# Inverse moments of the hydrogen-like atom: limits and scaling

## Scales of the problem

A nonrelativistic, spinless electron of mass $m_e$ moves about a fixed centre in the potential

$$U(r)=-\frac{K}{r}-\frac{B}{r^2},\qquad K=\frac{Ze^2}{4\pi\varepsilon_0}.$$

The hydrogen-like atom has $B=0$, and $B>0$ represents an attractive core correction. The four quantities $\hbar$, $m_e$, $K$ and $B$ involve three independent dimensions. They supply one length, one energy and one pure number:

$$a=\frac{\hbar^2}{m_eK}=\frac{a_0}{Z},\qquad E_*=\frac{\hbar^2}{m_ea^2}=Z^2E_h,\qquad b=\frac{2m_eB}{\hbar^2},$$

where $a_0$ is the Bohr radius and $E_h$ the Hartree energy. The charge is absent from $b$ because the core term and the kinetic energy both scale as an inverse length squared.

Dimensional analysis therefore settles the dependence on $Z$. At fixed $b$ and fixed quantum numbers, energies scale as $Z^2$ and the moments $\langle r^{-k}\rangle$ as $Z^k$, with no crossover in $Z$. For $B>0$ the core term exceeds the Coulomb term in magnitude inside the radius $r_c=B/K=ba/2$.

Put $x=r/a$, $\epsilon=E/E_*$ and $\psi=a^{-3/2}\,[u(x)/x]\,Y_{lm}$, with $u$ real and $\int_0^\infty u^2\,dx=1$. The radial equation is

$$-\tfrac12u''+Vu=\epsilon u,\qquad V(x)=\frac{\lambda(\lambda+1)}{2x^2}-\frac1x, \tag{1}$$

with $\lambda(\lambda+1)=l(l+1)-b$. The core thus replaces the integer $l$ by a continuous index $\lambda$. Define

$$L=l+\tfrac12,\qquad \Lambda=\lambda+\tfrac12=\sqrt{L^2-b}.$$

We take $b<L^2$, so that $\lambda>-\tfrac12$, and impose $u\simeq Cx^{\lambda+1}$ at the origin. For $\lambda<\tfrac12$ the second solution, which behaves as $x^{-\lambda}$, is also square integrable, and its exclusion is part of the definition of the model.

The substitution $\epsilon=-1/(2\nu^2)$, $u=x^{\lambda+1}e^{-x/\nu}f(y)$, $y=2x/\nu$ turns Eq. (1) into

$$y\frac{d^2f}{dy^2}+(2\lambda+2-y)\frac{df}{dy}+(\nu-\lambda-1)f=0.$$

The regular solution gives a normalizable $u$ when $\nu-\lambda-1$ is a non-negative integer $n_r$, and $f$ is then a Laguerre polynomial. With $n=n_r+l+1$,

$$\epsilon=-\frac{1}{2\nu^2},\qquad \nu=n_r+\lambda+1=n-\delta,\qquad \delta=L-\sqrt{L^2-b}. \tag{2}$$

The quantum defect $\delta$ is independent of $n$ and, at fixed $b$, of $Z$.

## The inverse moments

Differentiate Eq. (1) with respect to $\lambda$ at fixed node number $n_r$, multiply by $u$ and integrate. Integration by parts leaves a boundary term proportional to $u\,\partial_\lambda u'-u'\,\partial_\lambda u$, which vanishes at the origin as $x^{2\lambda+1}$. The Hellmann-Feynman theorem $\partial_\lambda\epsilon=\langle\partial_\lambda V\rangle$ therefore holds for $\lambda>-\tfrac12$. Since $\partial_\lambda\epsilon=\nu^{-3}$ and $\partial_\lambda V=\Lambda/x^2$,

$$\langle r^{-2}\rangle=\frac{1}{a^2\nu^3\Lambda}. \tag{3}$$

The same theorem applied to $K$, with $E\propto K^2$ and $\partial U/\partial K=-1/r$, gives $\langle r^{-1}\rangle=1/(a\nu^2)$.

The third moment follows from the mean radial force, centrifugal part included. Equation (1) implies

$$\frac{d}{dx}\left[\tfrac12u'^2-(V-\epsilon)u^2\right]=-V'u^2 .$$

The bracket vanishes at infinity and behaves as $\tfrac12C^2(\lambda+1)x^{2\lambda}$ at the origin. For $\lambda>0$ the mean force $-\langle V'\rangle$ is therefore zero. This reads $\lambda(\lambda+1)\langle x^{-3}\rangle=\langle x^{-2}\rangle$, or

$$\langle r^{-3}\rangle=\frac{1}{a^3\nu^3\,\lambda(\lambda+\frac12)(\lambda+1)},\qquad\lambda>0. \tag{4}$$

At $b=0$, Eqs. (3) and (4) become the hydrogen-like moments

$$\langle r^{-2}\rangle_0=\frac{1}{a^2n^3(l+\frac12)},\qquad \langle r^{-3}\rangle_0=\frac{1}{a^3n^3\,l(l+\frac12)(l+1)}, \tag{5}$$

the first for $l\ge0$ and the second for $l>0$.

For a hydrogen-like $s$ state, $u^2/x^3\simeq C^2/x$ and the third moment diverges logarithmically. The boundary term now survives, and the force relation becomes $\langle x^{-2}\rangle=C^2/2$. Hence $C^2=4/n^3$ and $|\psi(0)|^2=1/(\pi a^3n^3)$. As $\lambda\to0^+$, the mean centrifugal force $\lambda(\lambda+1)\langle x^{-3}\rangle$ tends to this same boundary value, $2/n^3$.

## Regimes of the quantum numbers

Write $w=n_r+\tfrac12$, so that $\nu=w+\Lambda$. The relative variance of $1/r$ is

$$\frac{\langle r^{-2}\rangle-\langle r^{-1}\rangle^2}{\langle r^{-1}\rangle^2}=\frac{\nu}{\Lambda}-1=\frac{w}{\Lambda}. \tag{6}$$

The ratio $w/\Lambda$ separates two regimes. Their crossover, where the standard deviation of $1/r$ equals its mean, lies at $w=\Lambda$. Without a core this is $n_r=l$, or $n=2l+1$.

**Narrow radial distribution, $\Lambda\gg w$.** Expansion of Eqs. (2) and (3) in $w/\Lambda$ gives

$$\epsilon=-\frac{1}{2\Lambda^2}+\frac{w}{\Lambda^3}-\frac{3w^2}{2\Lambda^4}+\dots,\qquad \langle x^{-2}\rangle=\frac{1}{\Lambda^4}\left(1-\frac{3w}{\Lambda}+\dots\right). \tag{7}$$

The potential $V$ has its minimum at $x_0=\Lambda^2-\tfrac14$, with depth $1/(2x_0)$ and curvature $x_0^{-3}$. To leading order in $1/\Lambda$, the first two terms of the energy are thus the bottom of the well and $n_r+\tfrac12$ oscillator quanta of frequency $\Lambda^{-3}$. The leading moments are $x_0^{-2}$ and $x_0^{-3}$, those of a particle held at the minimum.

**Broad radial distribution, $w\gg\Lambda$.** Expansion in the reciprocal ratio gives

$$\epsilon=-\frac{1}{2w^2}+\frac{\Lambda}{w^3}+\dots,\qquad \langle x^{-2}\rangle=\frac{1}{w^3\Lambda}\left(1-\frac{3\Lambda}{w}+\dots\right). \tag{8}$$

Along a series of fixed $\lambda$ the second and third moments both fall as $\nu^{-3}$, whereas $\langle r^{-1}\rangle^2$ and $\langle r^{-1}\rangle^3$ fall as $\nu^{-4}$ and $\nu^{-6}$.

The common exponent can be traced to the orbital period. In the scaled units, a classical orbit in the potential $-1/x$ with energy $-1/(2\nu^2)$ and angular momentum $\Lambda$ has period $2\pi\nu^3$. It obeys $1/x=(1+\chi\cos\varphi)/\Lambda^2$, where $\chi$ is the eccentricity, and $dt=x^2d\varphi/\Lambda$. Its time averages are

$$\overline{x^{-2}}=\frac{1}{2\pi\nu^3}\int_0^{2\pi}\frac{d\varphi}{\Lambda}=\frac{1}{\nu^3\Lambda},\qquad \overline{x^{-3}}=\frac{1}{2\pi\nu^3}\int_0^{2\pi}\frac{d\varphi}{\Lambda x}=\frac{1}{\nu^3\Lambda^3}.$$

Neither integral over one revolution depends on the energy, so the factor $\nu^{-3}$ comes from the inverse period. The first average coincides with Eq. (3). For the second,

$$\frac{\langle x^{-3}\rangle}{\overline{x^{-3}}}=\frac{\Lambda^2}{\Lambda^2-\frac14}=1+\frac{1}{4\Lambda^2}+\dots$$

The third moment reaches its classical value through large $\Lambda$, and raising $n$ leaves the ratio unchanged. Without a core the ratio is $9/8$ for every $p$ state and $25/24$ for every $d$ state.

## Regimes of the core strength

### Weak core

The defect is $\delta=L(1-\sqrt{1-g})$ with $g=b/L^2$. Its power series converges for $|g|<1$ and begins

$$\delta=\frac{b}{2L}+\frac{b^2}{8L^3}+\dots \tag{9}$$

At fixed $b$, large $l$ is therefore a weak-core limit, in which $\delta\simeq b/(2l+1)$. Inserting Eq. (9) into $\epsilon=-1/(2n^2)-\delta/n^3-3\delta^2/(2n^4)-\dots$ gives the level shift

$$\Delta\epsilon=\epsilon+\frac{1}{2n^2}=-\frac{b}{2Ln^3}\left[1+\frac g4\left(1+\frac{3L}{n}\right)+O(g^2)\right]. \tag{10}$$

The leading term equals $-\tfrac b2\langle x^{-2}\rangle_0$, which is first-order perturbation theory with Eq. (5). It has the same $n^{-3}$ dependence as the level spacing at large $n$, and the ratio of shift to spacing tends to $-\delta$. Because $L<n$, the factor $1+3L/n$ lies between 1 and 4, so $g$ controls the correction throughout the series.

The end of the linear regime can be located in closed form. Let $\delta_1=b/(2L)$. Equation (2) is equivalent to $b=\delta(2L-\delta)$, whence

$$\frac{\delta-\delta_1}{\delta}=\frac{\delta}{2L}.$$

For an attractive core this relative error reaches a chosen tolerance $t<\tfrac12$ at

$$b_t=4L^2t(1-t). \tag{11}$$

The core multiplies the moments of Eq. (5) by the factors

$$R_2=\left(\frac n\nu\right)^3\frac L\Lambda,\qquad R_3=R_2\,\frac{l(l+1)}{l(l+1)-b}, \tag{12}$$

where $R_3$ requires $l>0$ and $b<l(l+1)$. For small $b$,

$$R_3=1+b\left[\frac{3}{2Ln}+\frac{1}{2L^2}+\frac{1}{l(l+1)}\right]+O(b^2), \tag{13}$$

and $R_2$ has the same expansion without the last term in the bracket. At large $n$ the factor $(n/\nu)^3=1+3\delta/n+\dots$ tends to 1, while the other factors in Eq. (12) are independent of $n$. An attractive core therefore enhances both moments by a factor that persists up to the series limit.

### Strong attraction

The first threshold is $b=l(l+1)$, where the centrifugal barrier disappears, $\lambda=0$ and $\delta=l$. For small positive $\eta=l(l+1)-b$ we have $\lambda=\eta+O(\eta^2)$, and Eq. (4) gives

$$\langle x^{-3}\rangle=\frac{2}{(n-l)^3\,\eta}\left[1-\left(2+\frac{3}{n-l}\right)\eta+\dots\right].$$

The third moment has a simple pole, while the energy and the second moment remain finite. For $l(l+1)\le b<L^2$ the third moment is infinite, since its integrand behaves as $x^{2\lambda-1}$ with $\lambda\le0$.

The second threshold, higher by $\tfrac14$, is $b=L^2$. As it is approached, $\Lambda\to0$ and Eq. (8) applies to every level. The energy tends to the finite value $-1/(2w^2)$ with a square-root singularity, and $\langle x^{-2}\rangle$ diverges as $(L^2-b)^{-1/2}$. The two behaviours are linked by $\partial\epsilon/\partial b=-\tfrac12\langle x^{-2}\rangle$.

Beyond this threshold the energy has no lower bound. For the trial function $u\propto x^{s+1/2}e^{-\kappa x}$ with $s>0$ and $\kappa>0$, the mean energy is

$$\bar\epsilon=\kappa^2\,\frac{s+2(L^2-b)}{2s(2s+1)}-\frac{2\kappa}{2s+1}.$$

If $b>L^2$, any $s<2(b-L^2)$ makes the coefficient of $\kappa^2$ negative, and $\bar\epsilon\to-\infty$ as $\kappa\to\infty$.

### Strong repulsion

For negative $b$ with $|b|\gg L^2$,

$$\delta=-\sqrt{|b|}+L-\frac{L^2}{2\sqrt{|b|}}+\dots$$

The defect thus crosses over from linear to square-root dependence at $|b|$ of order $L^2$. If also $|b|\gg w^2$, the state is in the narrow regime of Eq. (7), with $x_0\simeq|b|$ and $\langle x^{-2}\rangle=b^{-2}(1-3w/\sqrt{|b|}+\dots)$.

## A model of the lithium $np$ series

Represent the valence electron of lithium by $l=1$ and $Z=1$, the nuclear charge 3 less two core electrons. Take an assumed core strength $b$ = 0.15. All numbers below belong to this model.

The scales are $a$ = 0.529 Å and $E_*$ = 27.21 eV, and the core term dominates inside $r_c$ = 0.0397 Å. The expansion parameter is $g$ = 0.0667, the effective index is $\lambda$ = 0.9491, and Eq. (2) gives $\delta$ = 0.05086. The first term of Eq. (9) is 0.05000, and the first two terms sum to 0.05083.

The table lists the binding energy, the first-order shift $\Delta E_1=-E_*\delta_1/n^3$, the full shift $\Delta E=E_*\Delta\epsilon$ from Eq. (2), the moments (3) and (4), and the factor $R_3$.

| $n$ | $-E$ (eV) | $\Delta E_1$ (meV) | $\Delta E$ (meV) | $\langle r^{-2}\rangle$ (Å$^{-2}$) | $\langle r^{-3}\rangle$ (Å$^{-3}$) | $R_3$ |
|---|---|---|---|---|---|---|
| 2 | 3.58 | −170 | −180 | 0.333 | 0.340 | 1.209 |
| 3 | 1.56 | −50.4 | −52.6 | 0.0961 | 0.0981 | 1.178 |
| 5 | 0.555 | −10.9 | −11.2 | 0.0203 | 0.0208 | 1.154 |
| 10 | 0.137 | −1.36 | −1.39 | 0.00250 | 0.00256 | 1.136 |

For $2p$ the full shift exceeds the first-order shift in magnitude by 5.74%, of which the correction displayed in Eq. (10) accounts for 5.42 percentage points. At the series limit the excess falls to $\delta/\delta_1-1$, or 1.72%.

For a tolerance $t$ = 0.1, Eq. (11) places the end of the linear regime at $b_t$ = 0.81. The assumed strength lies below this value and below the two $p$-wave thresholds, $b=2$ and $b=9/4$. The crossover in radial excitation falls between the first two levels: the relative variance (6) is 0.345 for $2p$ and 1.04 for $3p$.

For $l=1$ the bracket in Eq. (13) is $1/n+13/18$, so the part independent of $n$ is the larger one for every member of the series. As $n\to\infty$ the fractional change of the binding energy vanishes as $2\delta/n$, while Eq. (12) gives the finite limits $R_2\to$ 1.035 and $R_3\to$ 1.119.

The core strength $b$ is varied in the figure at fixed $l=1$, with the factors $R_2$ and $R_3$ of Eq. (12) drawn for $2p$ and for the series limit, where the enhancement is smaller but persists. At the assumed $b$ = 0.15 the linear form (13) is still close to the full $R_3$ for $2p$, but it falls far below it for a stronger core. As $b$ approaches the first threshold, $b=2$, $R_3$ rises towards its pole while $R_2$ remains finite.

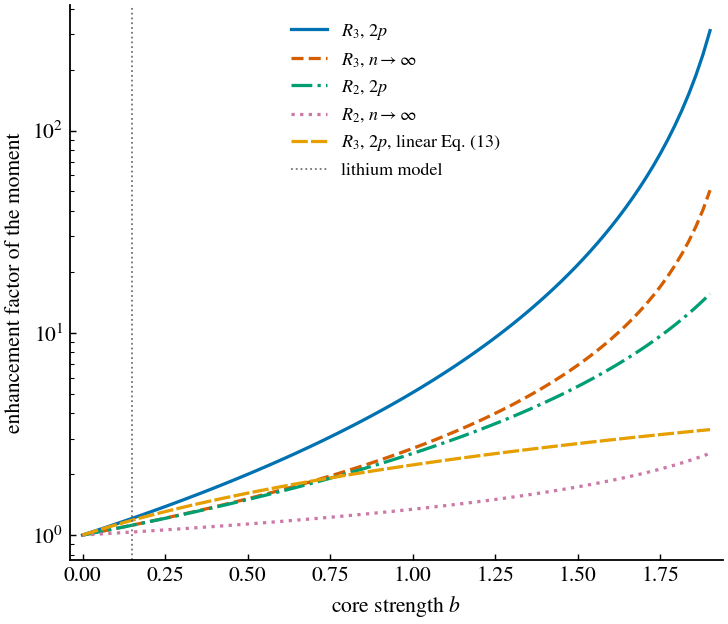

